# Price and Seeds yields on a test-chip wafer with 20 dies and 10 defects

## Problem

A test-chip wafer carries $N$ dies of equal area $A$. Inspection finds a total of $n$ defects on them, and the report does not say on which dies they lie.

| Quantity | Symbol | Given value |
|---|---|---|
| Number of dies | $N$ | 20 |
| Number of defects | $n$ | 10 |
| Area of one die | $A$ | 2.5 cm² |
| Allowed relative error of a yield formula | $\varepsilon$ | 0.5 % |
| Good dies needed for a planned experiment | $g^*$ | 15 |

The following conventions hold throughout.

- A defect is a point and lies on one die. A die is *good* if it holds no defect and fails otherwise.
- An *occupancy pattern* is the list $(k_1,\dots,k_N)$ of the defect counts on the dies, with total $K=\sum_i k_i$. The dies are distinguishable and the defects are not, so exchanging two defects leaves the pattern unchanged.
- The *yield* $Y$ is the probability that a given die is good, and $G$ is the number of good dies on the wafer. Each model below treats all dies alike, so the mean of $G$ is $\mathrm E[G]=NY$.
- The mean defect density is $D=n/(NA)$, and the mean number of defects per die is $\lambda=AD$.

Three models of defect placement are assumed, and each result belongs to the model for which it is derived.

**Model B (Bose–Einstein counting).** The total is fixed at $K=n$, and all occupancy patterns with this total are equally likely. We call its yield the *Price yield* $Y_{\mathrm P}$.

**Model I (independent densities).** Each die draws its own defect density $\rho_i\ge 0$, independently of the other dies, from the exponential distribution

$$f(\rho)=\frac{1}{D}\,e^{-\rho/D}. \tag{1}$$

Given the densities, the counts $k_i$ are independent Poisson variables with means $A\rho_i$. We call the yield of this model, before the total is known, the *Seeds yield* $Y_{\mathrm S}$.

**Model C (common density).** One density $\rho$ is drawn from (1) for the whole wafer. Given $\rho$, the counts are independent Poisson variables with mean $A\rho$.

In models I and C the total $K$ is random. The distribution (1) has mean $D$, so the mean total is $NAD=n$.

**Tasks**

1. Derive the Price yield and evaluate it for this wafer.
2. Find its limit for many dies at fixed $A$ and $D$. How large is the error of the limit here, and how many dies bring it within $\varepsilon$?
3. Find the distribution of the defect count on one die in model B, and its limit.
4. Derive the Seeds yield from model I.
5. Show that model I turns into model B once the total is known.
6. In model B, find the distribution and standard deviation of $G$, and the probability of at least $g^*$ good dies.
7. Decide whether model C gives the same yield as model I, before and after the total is known.

## Solution

The data give the density and the mean count per die:

$$D=\frac{10}{20\times 2.5\ \mathrm{cm^2}}=0.200\ \mathrm{cm^{-2}},$$

$$\lambda=AD=2.5\ \mathrm{cm^2}\times 0.200\ \mathrm{cm^{-2}}=0.500.$$

The areas cancel, so $\lambda=n/N$ is a pure number.

### 1. Counting patterns: the Price yield

Write a pattern as a row of $n$ stars for the defects and $N-1$ bars for the boundaries between successive dies. The stars before the first bar belong to die 1, those between the first and second bars to die 2, and so on. Each pattern gives one row and each row gives one pattern. A row has $N+n-1$ positions and is fixed by choosing the $n$ positions of the stars, so the number of patterns is

$$\Omega(N,n)=\binom{N+n-1}{n}=\frac{(N+n-1)!}{n!\,(N-1)!}. \tag{2}$$

A given die is good when all $n$ defects lie on the other $N-1$ dies. For $N\ge2$ there are $\Omega(N-1,n)$ such patterns. All patterns are equally likely in model B, so the yield is the ratio of the two counts:

$$Y_{\mathrm P}=\frac{\Omega(N-1,n)}{\Omega(N,n)}=\frac{(N+n-2)!}{n!\,(N-2)!}\cdot\frac{n!\,(N-1)!}{(N+n-1)!}.$$

The factors $n!$ cancel, $(N-1)!/(N-2)!=N-1$, and $(N+n-1)!/(N+n-2)!=N+n-1$. Hence

$$\boxed{Y_{\mathrm P}=\frac{N-1}{N+n-1}} \tag{3}$$

For a check by hand, take three dies and two defects. The six patterns are $(2,0,0)$, $(0,2,0)$, $(0,0,2)$, $(1,1,0)$, $(1,0,1)$ and $(0,1,1)$. The first die is good in three of them, in agreement with the value $2/4$ from (3).

The test-chip wafer has 2.00 × 10⁷ patterns, and 1.31 × 10⁷ of them leave a given die good. Its yield is

$$Y_{\mathrm P}=\frac{19}{29}=0.6552,$$

and the mean number of good dies is $NY_{\mathrm P}=13.10$.

### 2. The limit of many dies and its error

Put $n=\lambda N$ in (3) and divide numerator and denominator by $N$:

$$Y_{\mathrm P}=\frac{1-1/N}{1+\lambda-1/N}.$$

Now let $N$ and $n$ grow together at fixed $A$ and $D$. The terms $1/N$ vanish, which leaves

$$Y_\infty=\lim_{N\to\infty}Y_{\mathrm P}=\frac{1}{1+AD}. \tag{4}$$

With $AD=0.500$ this gives $Y_\infty=0.6667$.

To find the error of (4) at finite $N$, write $Y_\infty=N/(N+n)$ and subtract (3). Over the common denominator the numerator is $N(N+n-1)-(N-1)(N+n)=n$, so

$$\Delta=Y_\infty-Y_{\mathrm P}=\frac{n}{(N+n)(N+n-1)}. \tag{5}$$

This is positive for $n\ge1$, so the limit overstates the yield of a wafer with a known total. Here $\Delta$ is 1.15 percentage points, or 0.230 good dies per wafer. Dividing (5) by (3) gives the relative error

$$\frac{\Delta}{Y_{\mathrm P}}=\frac{n}{(N+n)(N-1)}=\frac{\lambda}{(1+\lambda)(N-1)}. \tag{6}$$

Its value is 1.75 %, which exceeds the allowed 0.5 %. This wafer therefore needs the finite-$N$ formula (3).

At fixed $\lambda$ the error (6) falls as $N$ grows, and it is at most $\varepsilon$ when

$$N\ge 1+\frac{\lambda}{(1+\lambda)\,\varepsilon}=67.7.$$

The smallest wafer that meets the tolerance at this density has 68 dies and 34 defects.

The finite size also matters when a yield is converted back to a density. Solving (4) for the density and inserting the yield (3) gives the apparent value

$$D_{\mathrm{app}}=\frac{1}{A}\left(\frac{1}{Y_{\mathrm P}}-1\right)=\frac{n}{(N-1)A}=\frac{N}{N-1}\,D. \tag{7}$$

Here $D_{\mathrm{app}}=0.211\ \mathrm{cm^{-2}}$, which lies 5.26 % above $D$.

### 3. The defect count on one die

If a given die holds $k$ defects, the other $N-1$ dies share the remaining $n-k$. The probability of this in model B is

$$P_{\mathrm B}(k)=\frac{\Omega(N-1,n-k)}{\Omega(N,n)},\qquad k=0,1,\dots,n. \tag{8}$$

Equation (2) gives $\Omega(N-1,m-1)/\Omega(N-1,m)=m/(N+m-2)$ for $m\ge1$. With $m=n-k$, successive probabilities have the ratio

$$\frac{P_{\mathrm B}(k+1)}{P_{\mathrm B}(k)}=\frac{n-k}{N+n-k-2},\qquad k<n.$$

At fixed $k$ and $\lambda$ this ratio tends to $q=\lambda/(1+\lambda)$ as $N\to\infty$. The starting value $P_{\mathrm B}(0)=Y_{\mathrm P}$ tends to $1/(1+\lambda)$. The limit is therefore the geometric distribution

$$P_\infty(k)=\frac{q^k}{1+\lambda}=\frac{\lambda^k}{(1+\lambda)^{k+1}}, \tag{9}$$

with $q=0.333$ for our data.

The tail follows from one more count. Removing $j$ defects from a die that holds at least $j$ maps those patterns one to one onto all patterns of $n-j$ defects. The probability of at least $j$ defects on the die is thus $\Omega(N,n-j)/\Omega(N,n)$ for $j\le n$. Summing (9) from $j$ upward gives $q^j$ in the limit.

| Defects on the die | Model B, (8) | Limit, (9) |
|---|---|---|
| 0 | 0.6552 | 0.6667 |
| 1 | 0.2340 | 0.2222 |
| 2 | 0.0780 | 0.0741 |
| 3 | 0.0240 | 0.0247 |
| 4 | 0.0067 | 0.0082 |
| 5 or more | 0.0021 | 0.0041 |

The limit overstates the probability of five or more defects on a die by a factor of 1.94.

### 4. An exponentially distributed density: the Seeds yield

In model I, a die with density $\rho$ holds $k$ defects with the Poisson probability $e^{-A\rho}(A\rho)^k/k!$. The density is unknown, so we average over (1):

$$P_{\mathrm I}(k)=\int_0^\infty \frac{(A\rho)^k e^{-A\rho}}{k!}\,\frac{e^{-\rho/D}}{D}\,d\rho=\frac{A^k}{k!\,D}\int_0^\infty\rho^k e^{-(A+1/D)\rho}\,d\rho.$$

The distribution $f$ has the unit cm² and $d\rho$ has the unit cm⁻², so the result is a pure number. Both $A$ and $1/D$ are areas and can be added. For $s>0$, Euler's integral is

$$\int_0^\infty\rho^k e^{-s\rho}\,d\rho=\frac{k!}{s^{k+1}}. \tag{10}$$

With $s=A+1/D$ it gives

$$P_{\mathrm I}(k)=\frac{A^k}{D\,(A+1/D)^{k+1}}=\frac{(AD)^k}{(1+AD)^{k+1}}. \tag{11}$$

This is the geometric distribution (9). Model I thus reproduces the limit of model B for every count $k$, and $k=0$ gives the Seeds yield:

$$\boxed{Y_{\mathrm S}=\frac{1}{1+AD}=Y_\infty} \tag{12}$$

In numbers,

$$Y_{\mathrm S}=\frac{1/D}{A+1/D}=\frac{5\ \mathrm{cm^2}}{7.50\ \mathrm{cm^2}}=0.6667.$$

The mean count is $\mathrm E[A\rho]=\lambda$. By the law of total variance, the variance of the count is the mean of the Poisson variance plus the variance of the Poisson mean. The exponential distribution (1) has variance $D^2$, so

$$\mathrm{Var}(k)=\mathrm E[A\rho]+\mathrm{Var}(A\rho)=\lambda+\lambda^2. \tag{13}$$

The variance is 0.750, against 0.500 for a Poisson count of the same mean. The excess $\lambda^2$ is the clustering that the varying density adds.

### 5. The two models agree at finite size once the total is known

The dies of model I are independent, so the probability of a pattern is a product of $N$ factors (11):

$$P(k_1,\dots,k_N)=\prod_{i=1}^N\frac{\lambda^{k_i}}{(1+\lambda)^{k_i+1}}=\frac{q^{K}}{(1+\lambda)^{N}}. \tag{14}$$

The pattern enters through its total $K$ and in no other way. All patterns with the same total are therefore equally likely. There are $\Omega(N,m)$ patterns with total $m$, so

$$P(K=m)=\Omega(N,m)\,\frac{q^m}{(1+\lambda)^N}. \tag{15}$$

Dividing (14) by (15) at $m=n$ gives the probability of a pattern once inspection has found $n$ defects:

$$P(k_1,\dots,k_N\mid K=n)=\frac{1}{\Omega(N,n)}. \tag{16}$$

This is the premise of model B. The parameter $\lambda$ has cancelled, so (16) holds for any positive mean density in (1). **The Price yield is the yield of model I conditional on the total.**

In the other direction, averaging the Price yield over the total recovers the Seeds yield. Multiplying $N$ geometric series $1+x+x^2+\cdots$ produces one term $x^m$ for each pattern with total $m$, so for $|x|<1$

$$\sum_{m=0}^\infty\Omega(N,m)\,x^m=(1-x)^{-N}. \tag{17}$$

Let $y(m)=\Omega(N-1,m)/\Omega(N,m)=(N-1)/(N+m-1)$ be the Price yield at total $m$. Weight it with (15), apply (17) for $N-1$ dies, and use $1-q=1/(1+\lambda)$:

$$\sum_{m=0}^\infty P(K=m)\,y(m)=\frac{1}{(1+\lambda)^N}\sum_{m=0}^\infty\Omega(N-1,m)\,q^m=\frac{(1+\lambda)^{N-1}}{(1+\lambda)^N}=Y_{\mathrm S}. \tag{18}$$

No limit of large $N$ was taken: (18) holds for every $N\ge2$.

The difference (5) now has an interpretation. The Seeds yield is the mean of $y(K)$ over wafers with varying totals, and the Price yield is $y$ at the mean total $n$. The function $y(m)$ is strictly convex for $m\ge0$, so Jensen's inequality gives $Y_{\mathrm S}>Y_{\mathrm P}$, in agreement with the sign of (5).

By (13) and the independence of the dies, the total in model I has the standard deviation $\sqrt{N\lambda(1+\lambda)}=3.87$. By (15), a fraction of 10.2 % of the wafers in that model carry a total of 10 defects, and (3) is the yield of this group.

### 6. The number of good dies

Take model B with $n\ge1$. A pattern with $g$ good dies is built in three steps:

- Choose the good dies, in $\binom{N}{g}$ ways.
- Put one defect on each of the other $N-g$ dies.
- Share the remaining $n-N+g$ defects among those dies, in $\Omega(N-g,\,n-N+g)=\binom{n-1}{N-g-1}$ ways.

Each pattern with $g$ good dies arises once, so

$$P(G=g)=\frac{\binom{N}{g}\binom{n-1}{N-g-1}}{\binom{N+n-1}{n}},\qquad \max(0,N-n)\le g\le N-1. \tag{19}$$

On our wafer $G$ ranges from 10, with every defect on a different die, to 19, with all defects on one die.

| Good dies $g$ | $P(G=g)$ |
|---|---|
| 10 | 0.0092 |
| 11 | 0.0755 |
| 12 | 0.2264 |
| 13 | 0.3251 |
| 14 | 0.2438 |
| 15 | 0.0975 |
| 16 | 0.0203 |
| 17 or more | 0.0021 |

Summing (19) from $g^*=15$ upward, the wafer supplies enough good dies for the experiment with probability 12.0 %.

For the standard deviation, let $Y_2$ be the probability that two given dies are both good. The product $G(G-1)$ counts ordered pairs of good dies, so its mean is $N(N-1)Y_2$. In each of the three models, therefore,

$$\sigma_G^2=NY+N(N-1)Y_2-N^2Y^2. \tag{20}$$

In model B with $N\ge3$, two given dies are good when the defects lie on the other $N-2$. Abbreviate $M=N+n-1$ and apply (3) twice:

$$Y_2=\frac{\Omega(N-1,n)}{\Omega(N,n)}\cdot\frac{\Omega(N-2,n)}{\Omega(N-1,n)}=\frac{N-1}{M}\cdot\frac{N-2}{M-1}.$$

Inserting this and (3) into (20) gives

$$\sigma_G^2=\frac{N(N-1)}{M}\left[1+\frac{(N-1)(N-2)}{M-1}-\frac{N(N-1)}{M}\right].$$

Over the denominator $M(M-1)$, the numerator of the bracket is $(M-N)^2+(M-N)=n(n-1)$. Hence

$$\sigma_G^2=\frac{N(N-1)\,n(n-1)}{(N+n-1)^2\,(N+n-2)}. \tag{21}$$

This gives $\sigma_G=1.21$ dies. The fraction $G/N$ of good dies on one wafer then has a standard deviation of 6.03 percentage points, which is larger than the difference $\Delta$ between the two yield formulas.

The average of $G/N$ over $r$ independent wafers, each with the same $N$ and $n$, has the standard error $\sigma_G/(N\sqrt r)$. This is at most $\Delta$ when $r\ge[\sigma_G/(N\Delta)]^2=27.5$, that is, from 28 wafers on.

### 7. One density for the whole wafer

A single die in model C sees the same distribution of densities as a die in model I. The integral that led to (11) is unchanged, so the yield before the total is known is again $1/(1+AD)$.

The joint distribution differs, because the Poisson factors are now multiplied before the average over $\rho$ is taken. For a pattern with total $n$, equation (10) with $s=NA+1/D$ gives

$$P(k_1,\dots,k_N)=\int_0^\infty\frac{(A\rho)^n e^{-NA\rho}}{k_1!\cdots k_N!}\,f(\rho)\,d\rho=\frac{n!}{k_1!\cdots k_N!}\,\frac{\lambda^n}{(1+N\lambda)^{n+1}}.$$

By the multinomial theorem, the coefficients $n!/(k_1!\cdots k_N!)$ sum to $N^n$ over these patterns. Dividing by the summed probability leaves

$$P(k_1,\dots,k_N\mid K=n)=\frac{1}{N^n}\,\frac{n!}{k_1!\cdots k_N!}. \tag{22}$$

This is the multinomial distribution of $n$ defects that each pick a die independently and with equal probability. A particular pattern with all defects on different dies is $n!$ times as likely as a particular pattern with all defects on one die, whereas model B gives both the same weight. The equal weights of model B are thus a premise of their own, which does not follow from leaving the defects unlabelled.

Under (22), each defect misses a given die with probability $1-1/N$, so the conditional yield is

$$Y_{\mathrm C}=\left(1-\frac1N\right)^n=0.5987. \tag{23}$$

At fixed $\lambda$ it tends to the Poisson yield $e^{-AD}=0.6065$ as $N\to\infty$. For $n\ge2$, Bernoulli's inequality orders the two conditional yields:

$$\frac{1}{Y_{\mathrm C}}=\left(1+\frac{1}{N-1}\right)^n>1+\frac{n}{N-1}=\frac{1}{Y_{\mathrm P}}.$$

The same number of defects therefore leaves more good dies on average in model B, by 1.13 dies on our wafer.

Does the gap between the two conditional yields close on a wafer with more dies? The plot shows (3) and (23) against $N$ at fixed $\lambda=0.500$, with $N$ and $n=\lambda N$ treated as continuous and our wafer marked at $N=20$. Both yields rise with $N$, but the gap remains: $Y_{\mathrm P}$ approaches the Seeds yield of 66.7 %, while $Y_{\mathrm C}$ approaches the lower Poisson yield of 60.7 %.

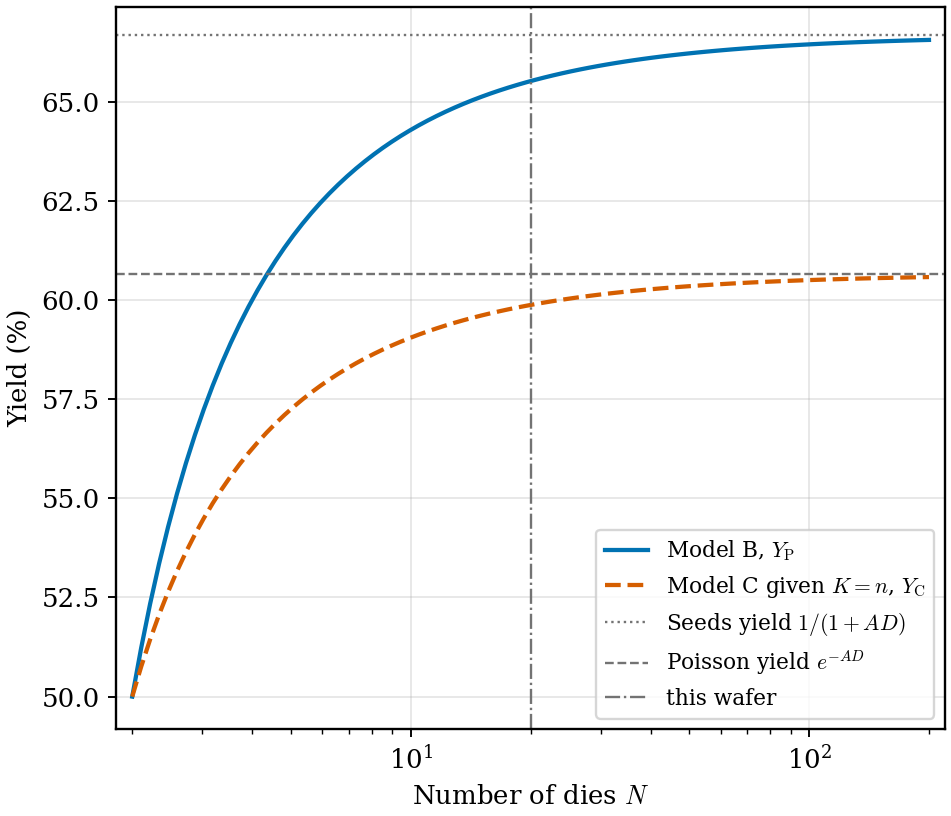

To compare the spreads, (20) needs the remaining pair probabilities. In model I with unknown total the dies are independent, so $Y_2=Y_{\mathrm S}^2$. In model C with unknown total, two dies act as one die of twice the area, so (12) gives $Y_2=1/(1+2\lambda)$. In model C with known total, each defect misses both dies with probability $1-2/N$, so $Y_2=(1-2/N)^n$.

## Answer

For dies of equal area on which every defect is fatal, the models give:

| Model | Yield formula | Yield | Mean of $G$ | $\sigma_G$ |
|---|---|---|---|---|
| B, or I given $K=n$ | $(N-1)/(N+n-1)$ | 0.6552 | 13.10 | 1.21 |
| I, total unknown | $1/(1+AD)$ | 0.6667 | 13.33 | 2.11 |
| C, total unknown | $1/(1+AD)$ | 0.6667 | 13.33 | 5.06 |
| C given $K=n$ | $(1-1/N)^n$ | 0.5987 | 11.97 | 1.04 |

With 10 defects on 20 dies and all occupancy patterns equally likely, a given die is good with probability **65.5 %**. The Seeds yield of **66.7 %** is both the many-die limit of the Price yield and its average over the random total of model I. Used for this wafer with its known total, it is too high by a relative error of 1.75 %.